\section*{The counteracting exchange-correlation field in a long chain}

An electric field applied along an insulating chain polarises it. In Kohn--Sham theory this polarisation is calculated for independent electrons that feel three fields: the external field, the Hartree field (the electrostatic field of the mean electron charge), and an exchange-correlation (xc) field that stands for the rest of the electron--electron interaction. In time-dependent current-density functional theory the xc field is a functional of the current density. Starting from the Vignale--Kohn (VK) form of this functional, we show that a uniform static polarisation of a chain with non-uniform density produces an xc field whose cell average opposes the polarisation, and we express that average through the shear modulus of the electron gas.

\subsection*{1. Conventions and geometry}

We use SI units. The electron has charge $-e$, with $e>0$, and mass $m$. Perturbations vary in time as $\exp(-i\omega t)$ and are kept to first order. A prime denotes $d/dz$.

\textbf{Premise 1 (geometry).} The chain lies along $z$, has period $a$ and cross-section $A$, and its nuclei are fixed. Its ground-state electron density $n_0(z)$ is smooth, periodic and strictly positive. The electrons move along $z$, and all variation across the chain, including that at its side surface, is omitted. The chain is long, in the sense that the response in its interior has the period $a$. Charges at the ends act on the interior through the macroscopic field $E$, defined as the cell average of the external field plus the Hartree field.

The cell average of a function $g$ is
\begin{equation}
\langle g\rangle=\frac{1}{a}\int_0^a g(z)\,dz .
\end{equation}
For smooth periodic functions $g$ and $h$ the values at the two ends of a cell are equal, so that
\begin{equation}\label{eq:parts}
\langle g'\rangle=0,\qquad \langle g\,h'\rangle=-\langle g'\,h\rangle .
\end{equation}
The second relation is the first one applied to the product $gh$.

\subsection*{2. Displacement, polarisation and density}

Let $\xi(z)$ be the displacement of the electron fluid. Its velocity is $u=-i\omega\xi$, and to first order the particle current density is $j=n_0u$. The polarisation $P(z)$ is defined by the requirement that its time derivative equal the electric current density, $-i\omega P=-ej$. Hence
\begin{equation}\label{eq:xi}
P=-e\,n_0\,\xi,\qquad \xi=-\frac{P}{e\,n_0}.
\end{equation}
The continuity equation, $-i\omega\,\delta n+j'=0$, gives the change of the density:
\begin{equation}\label{eq:dn}
\delta n=-(n_0\xi)'=\frac{P'}{e}.
\end{equation}

We call $\bar P=\langle P\rangle$ the uniform part of the polarisation. It is the induced dipole moment per unit volume, and it defines the static susceptibility $\chi$ through
\begin{equation}\label{eq:chidef}
\bar P=\epsilon_0\chi E .
\end{equation}
A constant drops out of the derivative in Eq.~\eqref{eq:dn}. The density change in the interior therefore carries no information on $\bar P$: a uniform polarisation moves the same charge through every plane and leaves a surplus at the ends of the chain alone. The current does carry this information, because $\langle j\rangle=i\omega\bar P/e$.

\subsection*{3. A local density functional gives no average field}

In the adiabatic local density approximation (ALDA) the xc potential energy of an electron is a function of the density at the same place and time. Its first-order change is
\begin{equation}
\delta v_{\mathrm{ALDA}}=f_{\mathrm{xc}}(n_0)\,\delta n,\qquad
f_{\mathrm{xc}}(n)=\frac{d^2e_{\mathrm{xc}}}{dn^2},
\end{equation}
where $e_{\mathrm{xc}}(n)$ is the xc energy per unit volume of the uniform electron gas. The force on an electron is $-\delta v_{\mathrm{ALDA}}'$, which we write as $-eE_{\mathrm{ALDA}}$. Both $n_0$ and $\delta n$ are periodic by Premise 1, so $\delta v_{\mathrm{ALDA}}$ is periodic, and Eq.~\eqref{eq:parts} gives
\begin{equation}\label{eq:alda}
\langle E_{\mathrm{ALDA}}\rangle=\frac{1}{e}\,\langle\delta v_{\mathrm{ALDA}}'\rangle=0 .
\end{equation}
The argument did not use the form of $f_{\mathrm{xc}}$. It holds for every xc potential that is a smooth function of the density and of a finite number of its derivatives at the same point, since such a potential is periodic whenever the density is. A functional of this kind redistributes the field within a cell, but it adds nothing to the cell average.

\subsection*{4. The VK stress at zero frequency}

\textbf{Premise 2 (VK functional).} The first-order xc force on an electron is the ALDA force plus the divergence of a stress, divided by the density:
\begin{equation}\label{eq:force}
F_k=-\partial_k\,\delta v_{\mathrm{ALDA}}+\frac{1}{n_0}\sum_l\partial_l\sigma_{kl},
\end{equation}
\begin{equation}\label{eq:stress}
\sigma_{kl}=\tilde\eta\left(\partial_ku_l+\partial_lu_k-\frac{2}{3}\delta_{kl}\,\nabla\cdot\mathbf u\right)+\tilde\zeta\,\delta_{kl}\,\nabla\cdot\mathbf u .
\end{equation}
Here $k$ and $l$ are Cartesian indices. The complex coefficients $\tilde\eta$ and $\tilde\zeta$ are those of the uniform electron gas at the local density $n_0(z)$, taken in the limit of long wavelength at fixed frequency. We adopt Eqs.~\eqref{eq:force} and \eqref{eq:stress} as the definition of the functional for the given density and for all frequencies, and we let $\omega$ tend to zero afterwards.

Each coefficient is split into a real and an imaginary part,
\begin{equation}\label{eq:split}
\tilde\eta=\eta+\frac{i\mu}{\omega},\qquad
\tilde\zeta=\zeta+\frac{iK}{\omega}.
\end{equation}
The real functions $\eta(\omega)$ and $\zeta(\omega)$ are the shear and bulk viscosities. The function $\mu(\omega)$ is the xc shear modulus, and $K(\omega)$ is the part of the xc bulk modulus that the ALDA term does not already contain.

\textbf{Premise 3 (static limit).} As $\omega\to0$, the products $\omega\eta$ and $\omega\zeta$ and the modulus $K$ tend to zero, while $\mu$ tends to a finite, positive value $\mu_{\mathrm{xc}}(n_0)$. The displacement $\xi$ tends to a finite limit.

By Premise 1 the sole nonzero velocity gradient is $\partial_zu_z=u'$. The bracket in Eq.~\eqref{eq:stress} then has the $zz$ component $2u'-\frac{2}{3}u'=\frac{4}{3}u'$, and
\begin{equation}
\sigma_{zz}=\left(\frac{4}{3}\tilde\eta+\tilde\zeta\right)u' .
\end{equation}
We insert $u'=-i\omega\xi'$ and Eq.~\eqref{eq:split}. Since $(-i\omega)(i/\omega)=1$,
\begin{equation}
\sigma_{zz}=\left[\frac{4}{3}\mu+K-i\omega\left(\frac{4}{3}\eta+\zeta\right)\right]\xi' .
\end{equation}
Premise 3 removes all terms but the first:
\begin{equation}\label{eq:static}
\sigma_{zz}\to M\,\xi',\qquad M(z)=\frac{4}{3}\,\mu_{\mathrm{xc}}\bigl(n_0(z)\bigr).
\end{equation}
The velocity vanishes in proportion to $\omega$, but $\tilde\eta$ grows as $1/\omega$, so the stress stays finite. A shear modulus appears because stretching a volume element along one axis changes its shape as well as its volume.

From here on $E_{\mathrm{xc}}$ denotes the field that belongs to the stress term of Eq.~\eqref{eq:force}, defined by $-eE_{\mathrm{xc}}=\sigma_{zz}'/n_0$. With the abbreviation $w=1/n_0$, Eq.~\eqref{eq:xi} reads $\xi=-wP/e$, and therefore
\begin{equation}\label{eq:field}
E_{\mathrm{xc}}(z)=-\frac{w}{e}\,(M\xi')'=\frac{w}{e^2}\,\bigl[M\,(wP)'\bigr]' .
\end{equation}
Two consequences follow at once. A rigid shift of the electrons, with $\xi$ constant, gives no stress and no field. Also, the stress exerts no net force on the electrons of a cell, because $\langle-e\,n_0E_{\mathrm{xc}}\rangle=\langle\sigma_{zz}'\rangle=0$. This second statement concerns the average weighted with the density, and it leaves the plain average $\langle E_{\mathrm{xc}}\rangle$ free to differ from zero.

\subsection*{5. The elastic energy}

The field of Eq.~\eqref{eq:field} derives from an energy. Define the elastic energy per unit volume as
\begin{equation}\label{eq:U}
U[P]=\frac{1}{2}\bigl\langle M\,\xi'^{\,2}\bigr\rangle=\frac{1}{2e^2}\Bigl\langle M\bigl[(wP)'\bigr]^2\Bigr\rangle .
\end{equation}
Change $P$ by a small periodic function $\delta P$ and integrate by parts with Eq.~\eqref{eq:parts}:
\begin{equation}\label{eq:var}
\begin{aligned}
\delta U&=\frac{1}{e^2}\bigl\langle M\,(wP)'\,(w\,\delta P)'\bigr\rangle\\
&=-\frac{1}{e^2}\Bigl\langle w\,\bigl[M\,(wP)'\bigr]'\,\delta P\Bigr\rangle
=-\langle E_{\mathrm{xc}}\,\delta P\rangle .
\end{aligned}
\end{equation}
The work $\langle E_{\mathrm{xc}}\,\delta P\rangle$ done by the xc field is thus drawn from $U$. Since $M>0$, the energy $U$ is positive for every displacement other than a rigid shift, for which it is zero.

\subsection*{6. The field of a uniform polarisation}

Consider a polarisation that is constant, $P(z)=\bar P$. The displacement $\xi=-\bar P/(e\,n_0)$ is then not constant. To carry the same charge through every plane, the electrons must move farther where there are fewer of them, and the fluid is strained by $\xi'=-\bar P\,w'/e$. Equation~\eqref{eq:field} becomes
\begin{equation}\label{eq:local}
E_{\mathrm{xc}}(z)=\frac{\bar P}{e^2}\,w\,(Mw')' .
\end{equation}
At a minimum of the density with $n_0''>0$ we have $w'=0$ and $w''<0$, so the field there points against $\bar P$. At a maximum with $n_0''<0$ it points along $\bar P$. To find which sign prevails, we average over a cell and use Eq.~\eqref{eq:parts} with $g=w$ and $h=Mw'$:
\begin{equation}
\langle E_{\mathrm{xc}}\rangle=\frac{\bar P}{e^2}\bigl\langle w\,(Mw')'\bigr\rangle=-\frac{\bar P}{e^2}\bigl\langle M\,w'^{\,2}\bigr\rangle .
\end{equation}
The average field is therefore $\alpha\bar P$, with
\begin{equation}\label{eq:alpha}
\alpha=-\frac{1}{e^2}\left\langle\frac{4}{3}\,\mu_{\mathrm{xc}}\left[\frac{d}{dz}\frac{1}{n_0}\right]^2\right\rangle
=-\frac{4}{3e^2}\left\langle\mu_{\mathrm{xc}}\,\frac{n_0'^{\,2}}{n_0^4}\right\rangle .
\end{equation}
The quantity being averaged is a positive modulus times a square. Hence $\alpha<0$ for every density that is not constant, and the average field counteracts the polarisation. The coefficient $\alpha$ has the unit of $1/\epsilon_0$, so $\epsilon_0\alpha$ is a pure number.

For a weakly modulated density, $n_0=\bar n\,(1+b\cos Gz)$ with $G=2\pi/a$, we have $w'=(bG/\bar n)\sin Gz$ to first order in $b$. With $\langle\sin^2Gz\rangle=1/2$ this gives, to second order in $b$,
\begin{equation}
\alpha=-\frac{2\,\mu_{\mathrm{xc}}(\bar n)\,b^2G^2}{3\,e^2\,\bar n^2}.
\end{equation}
At fixed mean density the effect thus grows as the square of the depth of the modulation and as the inverse square of its period.

In general $P(z)$ has a periodic part besides $\bar P$. We obtain a closed formula by the following truncation.

\textbf{Premise 4 (uniform part).} In the elastic energy $U$, the polarisation $P(z)$ is replaced by its cell average $\bar P$. No such replacement is made in the other terms of the response.

Equations~\eqref{eq:U} and \eqref{eq:alpha} then give $U=-\frac{1}{2}\alpha\bar P^2$, whose variation is $\delta U=-\alpha\bar P\,\langle\delta P\rangle$. Comparison with Eq.~\eqref{eq:var} shows that the field belonging to this energy is uniform:
\begin{equation}\label{eq:Exc}
E_{\mathrm{xc}}=\alpha\bar P .
\end{equation}
It equals the cell average of Eq.~\eqref{eq:local}.

An electron in this field has the potential energy $eE_{\mathrm{xc}}z$. Across $N$ cells that energy changes by
\begin{equation}\label{eq:ramp}
\Delta v_{\mathrm{xc}}=e\,\alpha\bar P\,Na ,
\end{equation}
which grows in proportion to the length, although the density change is the same in every cell. By Eq.~\eqref{eq:alda}, the corresponding change for a local density functional is zero. No such functional can supply the field of Eq.~\eqref{eq:Exc}.

\subsection*{7. The susceptibility}

It remains to specify how the chain responds to a given field.

\textbf{Premise 5 (stable insulator).} The static polarisation obeys the linear equation
\begin{equation}\label{eq:L}
\hat L P=\epsilon_0\,(E+E_{\mathrm{xc}}).
\end{equation}
The operator $\hat L$ acts on periodic functions and describes the chain in the ALDA. It contains the response of the independent Kohn--Sham electrons, the part of the Hartree field with zero average, and $E_{\mathrm{ALDA}}$. It is invertible, symmetric, $\langle g\,\hat Lh\rangle=\langle h\,\hat Lg\rangle$, and positive, $\langle g\,\hat Lg\rangle>0$ for $g\neq0$.

We do not need the explicit form of $\hat L$. Let $\hat L^{-1}1$ be the result of applying its inverse to the constant function 1. Without the stress term, Eq.~\eqref{eq:L} has the solution $P=\epsilon_0E\,\hat L^{-1}1$, and Eq.~\eqref{eq:chidef} identifies the ALDA susceptibility as
\begin{equation}
\chi_{\mathrm{ALDA}}=\langle\hat L^{-1}1\rangle>0 .
\end{equation}
The sign follows from the positivity of $\hat L$ with $g=\hat L^{-1}1$.

With the stress term in the form of Eq.~\eqref{eq:Exc}, the right side of Eq.~\eqref{eq:L} is still constant in $z$. The solution is the same with $E$ replaced by $E+\alpha\bar P$, and its cell average is
\begin{equation}
\bar P=\epsilon_0\chi_{\mathrm{ALDA}}\,(E+\alpha\bar P).
\end{equation}
We divide by $\chi_{\mathrm{ALDA}}\bar P$ and use $\epsilon_0E/\bar P=1/\chi$, which gives $1/\chi_{\mathrm{ALDA}}=1/\chi+\epsilon_0\alpha$. Since $\alpha=-|\alpha|$, the result under Premises 1 to 5 is
\begin{equation}\label{eq:main}
\boxed{\;\frac{1}{\chi}=\frac{1}{\chi_{\mathrm{ALDA}}}+\epsilon_0|\alpha|\;}
\end{equation}
If the susceptibility is instead defined by $\bar P=\chi E$, the factor $\epsilon_0$ drops out and the result reads $1/\chi=1/\chi_{\mathrm{ALDA}}+|\alpha|$.

A single pure number, $\kappa$, measures the size of the effect:
\begin{equation}\label{eq:kappa}
\kappa=\epsilon_0|\alpha|\,\chi_{\mathrm{ALDA}},\qquad
\chi=\frac{\chi_{\mathrm{ALDA}}}{1+\kappa},\qquad
\frac{E_{\mathrm{xc}}}{E}=-\frac{\kappa}{1+\kappa}.
\end{equation}
The last relation follows from $E_{\mathrm{xc}}=\alpha\epsilon_0\chi E$. The xc field cancels the fraction $\kappa/(1+\kappa)$ of the macroscopic field and lowers the susceptibility by the same fraction. That fraction is less than 1, so the net field keeps the direction of $E$. Equation~\eqref{eq:main} also sets a ceiling, $\chi<1/(\epsilon_0|\alpha|)$, however large $\chi_{\mathrm{ALDA}}$ may be.

\subsection*{8. Bounds without the truncation}

We now drop Premise 4 and call the resulting susceptibility $\chi_{\mathrm{full}}$. By Eq.~\eqref{eq:var} and the symmetry of $\hat L$, Eq.~\eqref{eq:L} is the condition that
\begin{equation}
W[P]=\frac{1}{2\epsilon_0}\langle P\,\hat LP\rangle+U[P]-E\bar P
\end{equation}
be stationary. The quadratic part of $W$ is positive, so the stationary point is a minimum. Write $P=\bar P\,p(z)$, where the profile $p$ has $\langle p\rangle=1$. Then
\begin{equation}
W=\frac{\bar P^2}{2\epsilon_0}\,S[p]-E\bar P,\qquad
S[p]=\langle p\,\hat Lp\rangle+\frac{\epsilon_0}{e^2}\Bigl\langle M\bigl[(wp)'\bigr]^2\Bigr\rangle .
\end{equation}
At fixed profile the minimum lies at $\bar P=\epsilon_0E/S$, where $W=-\epsilon_0E^2/(2S)$. The lowest $W$ belongs to the lowest $S$, and so $1/\chi_{\mathrm{full}}$ is the minimum of $S$ over all profiles.

The same reasoning with $M=0$ shows that the first term of $S$ has the minimum $1/\chi_{\mathrm{ALDA}}$, reached for the ALDA profile $p_0=\hat L^{-1}1/\chi_{\mathrm{ALDA}}$. The second term is not negative, which gives a lower bound on the minimum of $S$. Inserting $p_0$ as a trial profile gives an upper bound:
\begin{equation}
\frac{1}{\chi_{\mathrm{ALDA}}}\le\frac{1}{\chi_{\mathrm{full}}}\le\frac{1}{\chi_{\mathrm{ALDA}}}+\frac{\epsilon_0}{e^2}\Bigl\langle M\bigl[(wp_0)'\bigr]^2\Bigr\rangle .
\end{equation}
Thus the stress cannot raise the susceptibility, with or without Premise 4.

The size of the reduction depends on the profile. Suppose that $p_0=1-\lambda+\lambda n_0/\bar n$, with $\bar n=\langle n_0\rangle$ and $0\le\lambda\le1$. This is a mixture of a uniform polarisation and a rigid shift, the latter with weight $\lambda$. Then $wp_0=(1-\lambda)w+\lambda/\bar n$, the constant drops out of the derivative, and
\begin{equation}\label{eq:bound}
\frac{1}{\chi_{\mathrm{full}}}\le\frac{1}{\chi_{\mathrm{ALDA}}}+(1-\lambda)^2\,\epsilon_0|\alpha| .
\end{equation}
For these profiles Eq.~\eqref{eq:main} is an upper limit on the correction. For $\lambda=1$ the two bounds coincide and the correction vanishes.

\subsection*{9. Numerical illustration: a dimerised hydrogen chain}

We take a model chain with two hydrogen atoms per cell. All of its parameters are assumed, and the results are those of the model. The assumed period is $a=0.25$~nm and the assumed bond length is $d=0.1$~nm, so that bonds alternate with gaps of 0.150~nm. The atoms sit at $z=ka\pm d/2$, with $k$ running over the integers. Each contributes one electron, distributed along $z$ as a Gaussian of assumed standard deviation $s=0.05$~nm and spread evenly over an assumed cross-section $A=0.03$~nm$^2$. With $x=z/a$, the density is $n_0=\bar n\,\nu(x)$, where $\bar n=2/(Aa)$ and
\begin{equation}
\nu(x)=\frac{a}{2\sqrt{2\pi}\,s}\sum_k\sum_{\pm}\exp\left[-\frac{(ax-ka\pm d/2)^2}{2s^2}\right].
\end{equation}
The mean density is $\bar n=267$~nm$^{-3}$. The relative density $\nu$ has the average 1. It equals 1.21 at the centre of a bond and 0.652 at the centre of a gap.

For the static shear modulus we assume the form
\begin{equation}
\mu_{\mathrm{xc}}(n)=\gamma\,n\,\hbar\omega_p(n),\qquad
\omega_p(n)=\sqrt{\frac{n e^2}{\epsilon_0m}},
\end{equation}
where $\omega_p$ is the plasma frequency and the assumed coefficient is $\gamma=0.02$. At the mean density, $\hbar\bar\omega_p=19.2$~eV and the modulus is $\bar\mu=16.4$~GPa. Along the chain it varies as $\mu_{\mathrm{xc}}=\bar\mu\,\nu^{3/2}$.

We insert this modulus in Eq.~\eqref{eq:alpha}, with $n_0'=(\bar n/a)\,d\nu/dx$, and use $\bar ne^2/\epsilon_0=m\bar\omega_p^2$:
\begin{equation}
\epsilon_0|\alpha|=\frac{4\epsilon_0\bar\mu}{3e^2\bar n^2a^2}\,J=\frac{4\gamma}{3}\,\frac{\hbar}{m\bar\omega_pa^2}\,J,\qquad
J=\int_{-1/2}^{1/2}\nu^{-5/2}\left(\frac{d\nu}{dx}\right)^2dx .
\end{equation}
Numerical integration gives $J=2.63$, and hence $\epsilon_0|\alpha|=0.00446$.

With an assumed ALDA susceptibility $\chi_{\mathrm{ALDA}}=10$, Eq.~\eqref{eq:kappa} gives $\kappa=0.0446$ and $\chi=9.57$. In a macroscopic field $E=10$~mV/nm the counteracting field is $E_{\mathrm{xc}}=-0.427$~mV/nm. Across 100 cells the macroscopic field changes the potential energy of an electron by 250~meV, and by Eq.~\eqref{eq:ramp} the xc field takes back 10.7~meV of this.

The susceptibility of the model is lowered by 4.3\,\%, which is less than one twentieth. Without the truncation, and for an ALDA profile with an assumed weight $\lambda=0.5$ of rigid shift, Eq.~\eqref{eq:bound} limits the reduction to at most 1.1\,\%. To halve the susceptibility through Eq.~\eqref{eq:main} one needs $\kappa=1$, which at this density profile requires a shear modulus 22 times the assumed one.

The ALDA susceptibility $\chi_{\mathrm{ALDA}}$ is varied in the figure, which shows the resulting susceptibility at fixed $\epsilon_0|\alpha|=0.00446$. The truncated result, Eq.~\eqref{eq:main}, stays close to the ALDA line at the assumed $\chi_{\mathrm{ALDA}}=10$, falls to half of it where $\chi_{\mathrm{ALDA}}$ reaches $1/(\epsilon_0|\alpha|)=224$, and then levels off towards a ceiling of that same value. Without the truncation, and for an ALDA profile with $\lambda=0.5$, $\chi_{\mathrm{full}}$ lies between the ALDA line and the lower bound from Eq.~\eqref{eq:bound}, so it can exceed this ceiling.

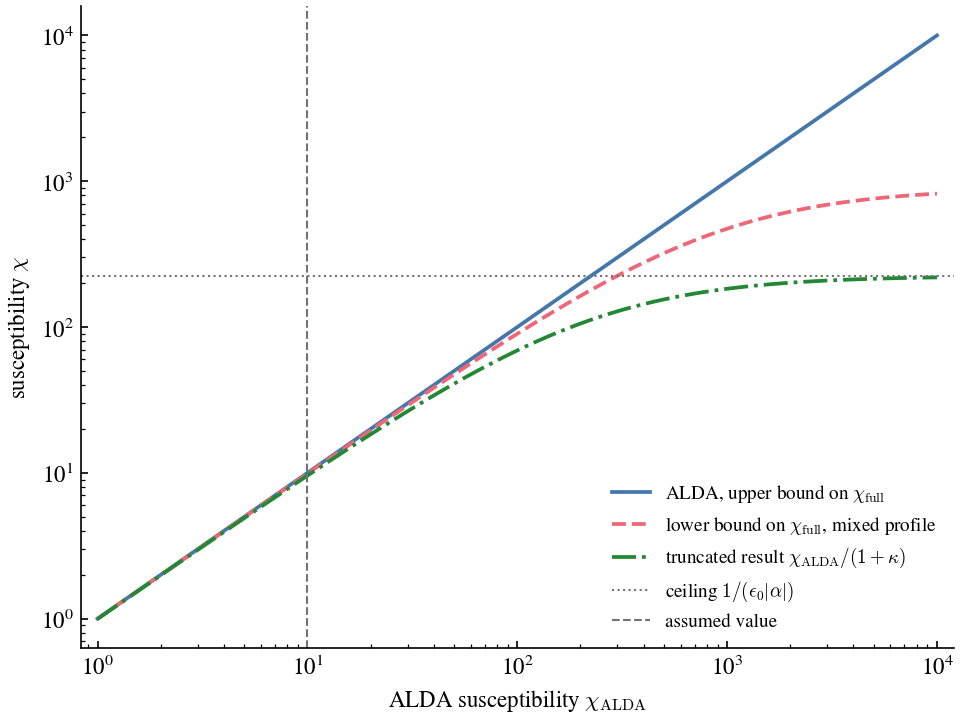

